# The one-electron density functional and its convexity

## 1. Premises

One electron of mass $m$ moves in $\mathbb R^d$, with $d=1$, $2$ or $3$, under the nonrelativistic Hamiltonian

$$H_v=-\frac{\hbar^2}{2m}\nabla^2+v(\mathbf r).$$

The potential is real and independent of spin, and there is no magnetic field. Sections 1 to 7 use units with $\hbar=m=1$. Ordinary units return when each kinetic energy, and each potential computed from a density, is multiplied by $\hbar^2/m$. Integrals without limits run over all space, and pointwise statements about integrable functions are meant almost everywhere. At each prompt marked **Predict**, work out an answer before reading on.

**Function spaces.** The Sobolev space $H^1$ consists of the square-integrable functions with a square-integrable weak gradient, and $\|\cdot\|$ is the $L^2$ norm. We use these standard theorems:

- The space $H^1$ is complete.
- The product rule holds for two functions in $H^1$.
- The chain rule holds for a continuously differentiable outer function with bounded derivative.
- The gradient of a function in $H^1$ vanishes almost everywhere on the set where the function vanishes.
- A function on $\mathbb R^d$ with zero weak gradient is constant.

**States.** A state is a mixture of normalised spinors $\psi_k$ with probabilities $p_k$, and a pure state is the case of a single term. Multiply each spin component of each $\psi_k$ by $\sqrt{p_k}$ and number the resulting complex functions $\varphi_j$. The density, kinetic energy density and kinetic energy are then

$$\rho=\sum_j|\varphi_j|^2,\qquad \tau=\frac12\sum_j|\nabla\varphi_j|^2,\qquad T=\int\tau .\tag{1}$$

We set $T=+\infty$ if some $\varphi_j$ is not in $H^1$. A *density* is any nonnegative function with integral 1.

**Potentials.** In this text a potential is *admissible* if it is measurable, bounded on bounded sets and bounded from below. The energy $T+\int v\rho$ of a state is then a real number or $+\infty$. Its infimum over all states, $E[v]$, is finite: the energy is bounded below by $\inf v$, and a smooth orbital that vanishes outside a ball has finite energy. A ground state is a state that attains $E[v]$.

**The functional.** A single electron has no interaction partner, so the constrained search runs over the kinetic energy alone:

$$F[\rho]=\inf\{\,T:\ \text{the state has density }\rho\,\}.\tag{2}$$

States with the same density have the same potential energy. Minimising first at fixed density $\sigma$ and then over all densities gives

$$E[v]=\inf_\sigma\Big\{F[\sigma]+\int v\sigma\Big\}.\tag{3}$$

## 2. A candidate for the functional

> **Predict.** Which real orbital has density $\rho$, and what is its kinetic energy in terms of $\rho$ and $\nabla\rho$?

The orbital $u=\sqrt\rho$, multiplied by a fixed spin state, has density $\rho$. Where $\rho>0$ its gradient is $\nabla\rho/(2\sqrt\rho)$, so that $\frac12|\nabla u|^2=|\nabla\rho|^2/(8\rho)$. To give this quotient a meaning at zeros of the density, define for a number $a\ge0$ and a vector $\mathbf b$

$$f(a,\mathbf b)=\begin{cases}|\mathbf b|^2/a,&a>0,\\ 0,&a=0,\ \mathbf b=0,\\ +\infty,&a=0,\ \mathbf b\ne0.\end{cases}\tag{4}$$

The von Weizsäcker functional is

$$T_W[\rho]=\frac18\int f(\rho,\nabla\rho)\tag{5}$$

if $\rho$ has a locally integrable weak gradient, and $+\infty$ otherwise. Let $\mathcal I$ be the set of densities with $\sqrt\rho\in H^1$.

**Lemma.** $T_W[\rho]$ is finite if and only if $\rho\in\mathcal I$, and in that case

$$T_W[\rho]=\frac12\int|\nabla\sqrt\rho|^2 .\tag{6}$$

Suppose first that $u=\sqrt\rho$ is in $H^1$. The product rule gives $\nabla\rho=2u\nabla u$. Where $u>0$ this yields $f(\rho,\nabla\rho)=4|\nabla u|^2$. Where $u=0$ both $\nabla\rho$ and $\nabla u$ vanish, so the same equality holds. Integration gives (6).

> **Predict.** For the converse we want to differentiate $\sqrt\rho$, but the square root has an unbounded derivative at zero. How can the chain rule be made to apply?

Shift the argument. For $\varepsilon>0$ put $u_\varepsilon=\sqrt{\rho+\varepsilon}-\sqrt\varepsilon$. The outer function now has a bounded derivative, and

$$0\le u_\varepsilon\le\sqrt\rho,\qquad |\nabla u_\varepsilon|^2=\frac{|\nabla\rho|^2}{4(\rho+\varepsilon)}\le\frac14 f(\rho,\nabla\rho).$$

If $T_W[\rho]$ is finite, the last bound is integrable, and $\nabla\rho$ vanishes where $\rho$ does. Both $u_\varepsilon$ and $\nabla u_\varepsilon$ then converge pointwise as $\varepsilon\to0$, and by dominated convergence they converge in $L^2$. Since $H^1$ is complete, the limit $\sqrt\rho$ belongs to it. This proves the lemma.

## 3. No state does better

Take any state with finite $T$. Differentiating the density in (1) term by term gives

$$\nabla\rho=2\,\mathrm{Re}\sum_j\varphi_j^*\nabla\varphi_j .\tag{7}$$

The series converges in $L^1$, because the Cauchy–Schwarz inequality gives $\sum_j\|\varphi_j\|\,\|\nabla\varphi_j\|\le\sqrt{2T}$. This justifies the termwise differentiation.

> **Predict.** If each $\varphi_j$ were a constant multiple of $\sqrt\rho$, what would $\nabla\varphi_j$ be? Use the answer to build a sum of squares that measures the departure from this case.

In that case $\nabla\varphi_j$ would equal $\varphi_j\nabla\rho/(2\rho)$. At a point with $\rho>0$, square the difference, sum over $j$ and use (1) and (7):

$$\begin{aligned}\frac12\sum_j\Big|\nabla\varphi_j-\varphi_j\frac{\nabla\rho}{2\rho}\Big|^2&=\tau-\frac{\nabla\rho}{2\rho}\cdot\mathrm{Re}\sum_j\varphi_j^*\nabla\varphi_j+\frac{|\nabla\rho|^2}{8\rho^2}\sum_j|\varphi_j|^2\\ &=\tau-\frac{|\nabla\rho|^2}{4\rho}+\frac{|\nabla\rho|^2}{8\rho}\\ &=\tau-\frac{|\nabla\rho|^2}{8\rho}.\end{aligned}\tag{8}$$

The left side is nonnegative, so $\tau\ge f(\rho,\nabla\rho)/8$ where $\rho>0$. At a point with $\rho=0$ every $\varphi_j$ vanishes, so (7) gives $\nabla\rho=0$ and $f=0$, and the inequality holds there too. Integration gives $T\ge T_W[\rho]$ for every state of finite kinetic energy.

> **Predict.** A lower bound on $T$ is half of the evaluation of (2). What supplies the other half, and what happens for a density outside $\mathcal I$?

For $\rho\in\mathcal I$ the orbital $\sqrt\rho$ is in $H^1$, and by (6) its kinetic energy equals the bound. The infimum in (2) is therefore attained. For $\rho\notin\mathcal I$ the lemma gives $T_W[\rho]=+\infty$. A state of finite $T$ with this density would contradict $T\ge T_W[\rho]$, so $F[\rho]=+\infty$ as well. For every one-electron density, with the quotient read as in (4),

$$\boxed{F[\rho]=T_W[\rho]=\frac18\int\frac{|\nabla\rho|^2}{\rho}.}\tag{9}$$

The minimising state can be chosen pure. A search restricted to pure states therefore gives the same functional as the search over mixtures.

> **Predict.** The orbital $\varphi=\sqrt\rho\,e^{i\theta}$, with a smooth real phase $\theta$, has the same density as $\sqrt\rho$. How much kinetic energy does the phase add?

Its gradient is $\nabla\varphi=\varphi\,[\nabla\rho/(2\rho)+i\nabla\theta]$. The difference inside the square in (8) is $i\varphi\nabla\theta$, and hence $T=T_W[\rho]+\frac12\int\rho\,|\nabla\theta|^2$.

## 4. Convexity

For two densities and $0<t<1$, the mixture $\rho_t=(1-t)\rho_0+t\rho_1$ is again a density. Convexity of $F$ means that $F[\rho_t]$ does not exceed the value $(1-t)F[\rho_0]+tF[\rho_1]$ on the chord.

> **Predict.** The quotient $|\mathbf b|^2/a$ is convex in $\mathbf b$ at fixed $a$, and convex in $a>0$ at fixed $\mathbf b$. Is that enough?

It is not, because mixing changes $\rho$ and $\nabla\rho$ together. The product $xy$, for example, is linear in each variable separately, yet equals the concave function $-x^2$ on the line $y=-x$. We need *joint* convexity of $f$ in the pair $(a,\mathbf b)$.

For $a>0$ and any vector $\mathbf q$, completing the square gives

$$2\mathbf q\cdot\mathbf b-a|\mathbf q|^2=\frac{|\mathbf b|^2}{a}-a\Big|\mathbf q-\frac{\mathbf b}{a}\Big|^2 .$$

The maximum over $\mathbf q$ is $|\mathbf b|^2/a$, reached at $\mathbf q=\mathbf b/a$. For $a=0$ the left side is $2\mathbf q\cdot\mathbf b$, whose supremum is zero if $\mathbf b=0$ and $+\infty$ otherwise. These are the three cases of (4), so

$$f(a,\mathbf b)=\sup_{\mathbf q}\big(2\mathbf q\cdot\mathbf b-a|\mathbf q|^2\big)\qquad(a\ge0).\tag{10}$$

> **Predict.** How does the bracket in (10) depend on $(a,\mathbf b)$ at fixed $\mathbf q$, and what follows for the supremum?

The bracket is linear in $(a,\mathbf b)$. With $a_t=(1-t)a_0+ta_1$ and $\mathbf b_t=(1-t)\mathbf b_0+t\mathbf b_1$ we therefore have

$$\begin{aligned}2\mathbf q\cdot\mathbf b_t-a_t|\mathbf q|^2&=(1-t)\big(2\mathbf q\cdot\mathbf b_0-a_0|\mathbf q|^2\big)+t\big(2\mathbf q\cdot\mathbf b_1-a_1|\mathbf q|^2\big)\\ &\le(1-t)f(a_0,\mathbf b_0)+tf(a_1,\mathbf b_1).\end{aligned}$$

The last line does not contain $\mathbf q$, so it also bounds the supremum, which is $f(a_t,\mathbf b_t)$. Thus $f$ is jointly convex.

For two densities in $\mathcal I$, set $a_i=\rho_i(\mathbf r)$ and $\mathbf b_i=\nabla\rho_i(\mathbf r)$. The gradient is linear, so $\mathbf b_t=\nabla\rho_t$. Integrating and dividing by 8 gives

$$\boxed{F[\rho_t]\le(1-t)F[\rho_0]+tF[\rho_1].}\tag{11}$$

If either density lies outside $\mathcal I$, the right side is infinite and (11) still holds. If both lie inside, (11) shows that $F[\rho_t]$ is finite, so $\mathcal I$ is a convex set.

## 5. The distance below the chord

Call a density *regular* if it belongs to $\mathcal I$, is positive everywhere and is twice continuously differentiable.

> **Predict.** Can equality hold in (11) for two different regular densities? Can it hold for two densities that do not overlap?

For $a_0,a_1>0$, introduce the vectors $\mathbf q_i=\mathbf b_i/a_i$ and the weights $\mu_0=(1-t)a_0/a_t$ and $\mu_1=ta_1/a_t$. The weights add up to 1, and $\mathbf b_t/a_t=\mu_0\mathbf q_0+\mu_1\mathbf q_1$. Hence

$$\begin{aligned}&(1-t)\frac{|\mathbf b_0|^2}{a_0}+t\frac{|\mathbf b_1|^2}{a_1}-\frac{|\mathbf b_t|^2}{a_t}\\ &\quad=a_t\big(\mu_0|\mathbf q_0|^2+\mu_1|\mathbf q_1|^2-|\mu_0\mathbf q_0+\mu_1\mathbf q_1|^2\big)\\ &\quad=a_t\,\mu_0\mu_1\,|\mathbf q_1-\mathbf q_0|^2 .\end{aligned}\tag{12}$$

The last step uses $\mu_0-\mu_0^2=\mu_1-\mu_1^2=\mu_0\mu_1$. For regular densities $\mathbf q_i=\nabla\ln\rho_i$, so the gap $\Delta=(1-t)F[\rho_0]+tF[\rho_1]-F[\rho_t]$ is

$$\Delta=\frac{t(1-t)}{8}\int\frac{\rho_0\rho_1}{\rho_t}\,\Big|\nabla\ln\frac{\rho_1}{\rho_0}\Big|^2 .\tag{13}$$

If $\Delta=0$, the ratio $\rho_1/\rho_0$ is constant, and normalisation makes the constant 1. The functional is therefore *strictly* convex on regular densities.

Now take two densities in $\mathcal I$ with $\rho_0\rho_1=0$. At each point one of them vanishes together with its gradient. Definition (4) gives $f(ca,c\mathbf b)=cf(a,\mathbf b)$ for $c>0$, so the pointwise inequality becomes an equality, and $\Delta=0$. The functional is thus not strictly convex on the whole of $\mathcal I$.

## 6. The potential that represents a density

A potential *represents* $\rho$ if it has a ground state with density $\rho$. Throughout this section $\rho$ is regular and $u=\sqrt\rho$.

### The form the potential must have

> **Predict.** Suppose that an admissible $v$ represents $\rho$ with energy $E$. Which equation does $u$ obey, and can you solve it for $v$?

By Section 3, the orbital $u$ has no more kinetic energy than the given ground state, and it has the same potential energy. It is therefore a ground state too. The quadratic form

$$Q(w)=\frac12\int|\nabla w|^2+\int(v-E)\,w^2$$

is nonnegative for all real $w\in H^1$, by the definition of $E$, and it vanishes at $w=u$. For a smooth real function $\eta$ of compact support and a real number $\varepsilon$,

$$Q(u+\varepsilon\eta)=\varepsilon\Big[\int\nabla u\cdot\nabla\eta+2\int(v-E)\,u\eta\Big]+\varepsilon^2Q(\eta).$$

This is nonnegative for both signs of arbitrarily small $\varepsilon$, so the square bracket vanishes. Integration by parts turns the bracket into $\int[-\nabla^2u+2(v-E)u]\,\eta$. Since $\eta$ is arbitrary, $-\frac12\nabla^2u+vu=Eu$. Division by the positive function $u$ gives

$$\boxed{v=v_\rho+E,\qquad v_\rho=\frac{\nabla^2\sqrt\rho}{2\sqrt\rho}.}\tag{14}$$

The density thus fixes a representing potential up to an additive constant. With $\mathbf g=\nabla u/u=\nabla\rho/(2\rho)$ we have $\nabla\cdot\mathbf g=\nabla^2u/u-|\mathbf g|^2$, so that

$$v_\rho=\frac12\big(\nabla\cdot\mathbf g+|\mathbf g|^2\big)=\frac{\nabla^2\rho}{4\rho}-\frac{|\nabla\rho|^2}{8\rho}\cdot\frac1\rho .\tag{15}$$

### The proof that this potential works

The function $v_\rho$ is continuous and hence bounded on bounded sets. Assume now that it is also bounded from below, which makes it admissible.

> **Predict.** By construction, $u$ solves the Schrödinger equation in $v_\rho$ with energy zero. What remains to be shown, and which square would show it?

We must show that no state has a lower energy. Take any $\sigma\in\mathcal I$, put $w=\sqrt\sigma$, and consider the square of $\nabla w-\mathbf g w$, which vanishes for $w=u$.

To integrate by parts without a surface term, choose a smooth, radially nonincreasing function $\chi$ that equals 1 for $r\le1$ and 0 for $r\ge2$. Put $\chi_R(\mathbf r)=\chi(\mathbf r/R)$ and $w_R=\chi_Rw$. Since $w_R$ has compact support and $\mathbf g$ is continuously differentiable,

$$\begin{aligned}\frac12\int|\nabla w_R-\mathbf g w_R|^2&=\frac12\int|\nabla w_R|^2-\frac12\int\mathbf g\cdot\nabla(w_R^2)+\frac12\int|\mathbf g|^2w_R^2\\ &=\frac12\int|\nabla w_R|^2+\int v_\rho w_R^2 ,\end{aligned}\tag{16}$$

where the second line uses integration by parts and (15). Now let $R\to\infty$, term by term.

1. With $K=\max|\nabla\chi|$ we have $\|w\nabla\chi_R\|\le K/R\to0$. Hence $\nabla w_R=\chi_R\nabla w+w\nabla\chi_R$ tends to $\nabla w$ in $L^2$, and the kinetic term tends to $F[\sigma]$.
2. The functions $w_R^2$ increase to $\sigma$. Write $v_\rho$ as its infimum plus a nonnegative function. Monotone convergence then shows that the potential term tends to $\int v_\rho\sigma$.
3. On the left, $\nabla w_R-\mathbf g w_R=\chi_R(\nabla w-\mathbf g w)+w\nabla\chi_R$. The norm of the second part tends to zero, and that of the first increases to $\|\nabla w-\mathbf g w\|$.

Finally, $\nabla w-\mathbf g w=u\nabla(w/u)$. The limit of (16) is therefore

$$F[\sigma]+\int v_\rho\sigma=\frac12\int\rho\,\Big|\nabla\sqrt{\frac{\sigma}{\rho}}\Big|^2 ,\tag{17}$$

where the two sides may be $+\infty$ together.

> **Predict.** Read off from (17) the ground-state energy and all densities that minimise the energy.

The right side is nonnegative, and it vanishes for $\sigma=\rho$. By (3), $E[v_\rho]=0$, and $u$ is a ground state. Conversely, a vanishing right side makes $\sigma/\rho$ constant, so that $\sigma=\rho$. Adding a constant $C$ to the potential adds $C$ to the energy of every state. Hence $v_\rho+C$ has ground-state energy $C$, and $\rho$ is its unique ground-state density.

### The convex meaning of the potential

Subtract from (17) its value at $\sigma=\rho$. For each $\sigma$ with finite $\int v_\rho\sigma$ the result is

$$F[\sigma]\ge F[\rho]-\int v_\rho\,(\sigma-\rho).\tag{18}$$

The right side is an affine functional of $\sigma$ that lies nowhere above $F$ and touches it at $\rho$. We call it the *tangent*; by definition, (18) says that $-v_\rho$ is a subgradient of $F$ at $\rho$. A constant added to $v_\rho$ drops out, because $\sigma-\rho$ integrates to zero.

Equation (3) also gives $F[\rho]\ge E[v]-\int v\rho$ for each admissible $v$ with finite $\int v\rho$. By (17), equality holds at $v=v_\rho$. Over this set of potentials, therefore,

$$F[\rho]=\max_v\Big\{E[v]-\int v\rho\Big\}.\tag{19}$$

## 7. The admissibility condition

> **Predict.** Does regularity of $\rho$ already force $v_\rho$ to be bounded from below? Compare the number of derivatives in (9) with the number in (14).

It does not: a finite $F$ constrains first derivatives, while $v_\rho$ contains second derivatives. In one dimension take $u=Ae^{S}$, with $S=-x^2/2+\sin(x^2)$ and a positive normalising constant $A$. Then

$$S'=-x+2x\cos(x^2),\qquad S''=-1+2\cos(x^2)-4x^2\sin(x^2).$$

The bounds $u\le Ae^{1-x^2/2}$ and $|u'|\le3|x|\,u$ show that $u\in H^1$. Since $u$ is smooth and positive, $\rho=u^2$ is regular. Equation (15) gives $v_\rho=\frac12(S''+S'^2)$. At the points with $x_n^2=\pi/2+2\pi n$, for $n=0,1,2,\dots$, the cosine is 0 and the sine is 1, so

$$v_\rho(x_n)=-\frac12\big(1+3x_n^2\big)\longrightarrow-\infty .$$

By (14) any admissible representing potential would equal this continuous function plus a constant, so none exists, although $F[\rho]$ is finite.

The results thus hold on two ranges. Equations (9) and (11) hold for all one-electron densities. A regular density is represented by an admissible potential if and only if $v_\rho$ is bounded from below, and the representing potentials are then $v_\rho+C$.

## 8. Numerical illustration: a Gaussian density in a parabolic dot

Take one electron in a model semiconductor quantum dot with $d=2$, and restore ordinary units. The mass $m$ is an assumed effective mass of 0.2 times the free-electron mass, and the numbers below belong to this model. Define the normalised Gaussians

$$G_\lambda(\mathbf r)=\frac{e^{-r^2/\lambda^2}}{\pi\lambda^2},\qquad\int r^2G_\lambda=\lambda^2 .$$

The given density is $\rho_0=G_\ell$, with $\ell$ = 10 nm.

> **Predict.** How does $F[G_\lambda]$ scale with the width, and which potential represents $\rho_0$?

Since $\nabla G_\lambda=-2\mathbf r\,G_\lambda/\lambda^2$, equation (9) gives

$$F[G_\lambda]=\frac{\hbar^2}{8m}\,\frac{4}{\lambda^4}\int r^2G_\lambda=\frac{\hbar^2}{2m\lambda^2}.\tag{20}$$

For $\rho_0$ we have $\mathbf g=-\mathbf r/\ell^2$ and, in two dimensions, $\nabla\cdot\mathbf g=-2/\ell^2$. With $\omega=\hbar/(m\ell^2)$, equation (15) gives

$$v_{\rho_0}=\frac{\hbar^2}{2m}\Big(\frac{r^2}{\ell^4}-\frac{2}{\ell^2}\Big)=\frac12m\omega^2r^2-\hbar\omega .\tag{21}$$

This potential is bounded from below, so Section 6 applies. Choosing $C=\hbar\omega$ gives the parabolic dot $v=\frac12m\omega^2r^2$, with ground-state energy $E=\hbar\omega$ = 3.81 meV. By (20), $F[\rho_0]=\hbar\omega/2$ = 1.90 meV. The potential energy $\frac12m\omega^2\ell^2=\hbar\omega/2$ supplies the other half of $E$.

Now mix $\rho_0$ with the narrower Gaussian $\rho_1=G_{\ell/\sqrt2}$. Its functional value is $F[\rho_1]=\hbar\omega$, and its potential energy in the same dot is $\hbar\omega/4$. With $t=1/3$ and $s=r^2/\ell^2$,

$$\rho_0=\frac{e^{-s}}{\pi\ell^2},\qquad\rho_1=\frac{2e^{-2s}}{\pi\ell^2},\qquad\rho_t=\frac{2\,(e^{-s}+e^{-2s})}{3\pi\ell^2}.$$

> **Predict.** Bound $F[\rho_t]$ from above and from below without doing a new integral.

The chord (11) gives the upper bound $(\frac23\cdot\frac12+\frac13)\hbar\omega=\frac23\hbar\omega$. The potential energy is linear in the density, so $\int v\rho_t=(\frac23\cdot\frac12+\frac13\cdot\frac14)\hbar\omega=\frac5{12}\hbar\omega$. The tangent (18) at $\rho_0$ then gives the lower bound $E-\int v\rho_t=\frac7{12}\hbar\omega$.

To find the value itself, insert into (13) the area element $\pi\ell^2\,ds$ and

$$\Big|\nabla\ln\frac{\rho_1}{\rho_0}\Big|^2=\frac{4s}{\ell^2},\qquad\frac{\rho_0\rho_1}{\rho_t}=\frac{3}{\pi\ell^2}\,\frac{e^{-2s}}{1+e^{-s}}.$$

The numerical factors combine to $\frac18\cdot\frac29\cdot4\cdot3=\frac13$. Expand the denominator as a geometric series and use $\int_0^\infty se^{-ns}ds=1/n^2$:

$$\Delta=\frac{\hbar\omega}{3}\int_0^\infty\frac{s\,e^{-2s}}{1+e^{-s}}\,ds=\frac{\hbar\omega}{3}\sum_{n=2}^\infty\frac{(-1)^n}{n^2}=\frac{\hbar\omega}{3}\Big(1-\frac{\pi^2}{12}\Big).\tag{22}$$

Termwise integration is allowed because $\sum1/n^2$ converges, and the last step uses Euler's sum $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$. Subtracting $\Delta$ from the chord gives

$$F[\rho_t]=\Big(\frac13+\frac{\pi^2}{36}\Big)\hbar\omega .\tag{23}$$

| Density | Tangent at $\rho_0$ (meV) | $F$ (meV) | Chord (meV) |
|---|---|---|---|
| $\rho_0$ | 1.90 | 1.90 | 1.90 |
| $\rho_t$, $t=1/3$ | 2.22 | 2.31 | 2.54 |
| $\rho_1$ | 2.86 | 3.81 | 3.81 |

> **Predict.** In the middle row, $F$ lies strictly between the two bounds. Which energy difference does each of the two distances measure?

The chord is the kinetic energy of the mixed state that contains the orbitals $\sqrt{\rho_0}$ and $\sqrt{\rho_1}$ with probabilities $2/3$ and $1/3$. The single orbital $\sqrt{\rho_t}$ has the same density, and its kinetic energy is lower by $\Delta$ = 0.225 meV. The distance above the tangent is $F[\rho_t]+\int v\rho_t-E=(\pi^2/36-1/4)\hbar\omega$, which is the right side of (17) in ordinary units. The lowest energy that a state of density $\rho_t$ can have in this dot therefore lies 0.0920 meV above the ground state.

The functional $F[\rho_t]$ is compared with its chord (11) and its tangent (18) at $\rho_0$ in the figure, for all mixtures $\rho_t=(1-t)\rho_0+t\rho_1$ of the two Gaussians, with $\ell$ = 10 nm and $m$ equal to 0.2 times the free-electron mass. The curve meets the chord only at the two ends, and it touches the tangent only at $t=0$. On the line $t=1/3$, its distances below the chord and above the tangent are the two energy differences just found.

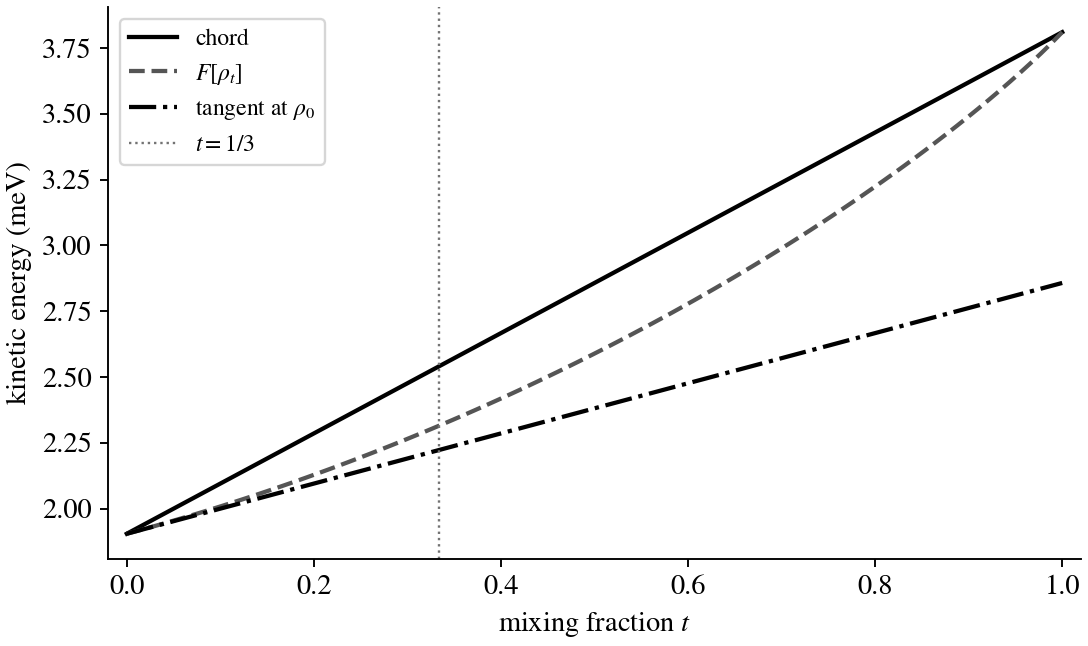

